# Wall loss that makes up for double the depth

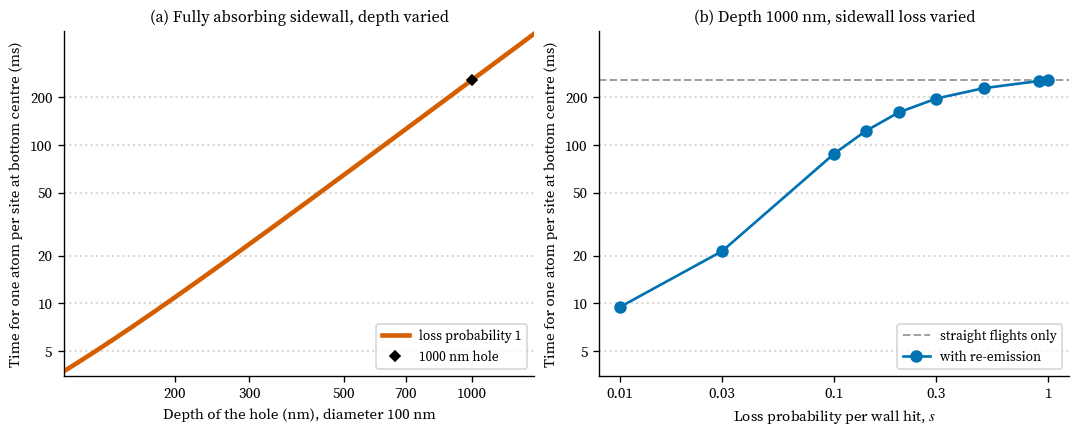

Hi Tomasz,

You asked how low the wall loss must be for the bottom of the 1000 nm hole to be supplied as fast as that of a 500 nm hole with fully absorbing walls. The answer is **a loss probability of about 0.08 per wall hit**. I'd specify 0.05, to leave a margin.

## How to read it off

Depth comes from a microscope and loss probability from an experiment on how atoms disappear at a surface. The two meet on the time axis, which is the same in both panels.

Find 500 nm on the orange line in (a) and read the time. Carry that time across to (b) until you meet the blue line, then go down to $s$. You land between two calculated points, on the straight piece that joins them, hence my "about".

The times are for hydrogen atoms at 1 mTorr and 500 K, calculated for a hole 100 nm wide whose bottom absorbs every atom that arrives. A different hydrogen pressure would stretch or shrink all the times equally, so the 0.08 would stay put.

## Why the wall must improve so much

Halving the depth cuts the time to about a quarter. Halving the wall loss from 1 to 0.5 does far less: compare that blue point with the dashed line.

The dashed line counts only atoms that fly straight from the mouth to the bottom centre. They never touch the wall, so its quality makes no difference to them. In a shallower hole, the mouth looks wider from the bottom, and more of these straight flights get through. A better wall can only add atoms that have bounced.

You can work out how many it has to add. To reach your target, the deep hole needs four arrivals in the time that straight flights alone would deliver one. So for each atom that comes straight, three must arrive after hitting the wall at least once. Most of those that bounce do so many times, and each hit is another chance to be lost. That's why the loss per hit has to be so small.

**For your decision:** if the walls will be bare metal, go for the shallower hole. A rough value for hydrogen on metal is 0.3, and the blue point there is still far above your target time. Keep the 1000 nm hole only if you can get a wall coating with a measured loss of 0.05 or less.

One caution when you set the exposure: these are times for atoms to arrive. If only some of them react, allow longer.

Best wishes,
Leilani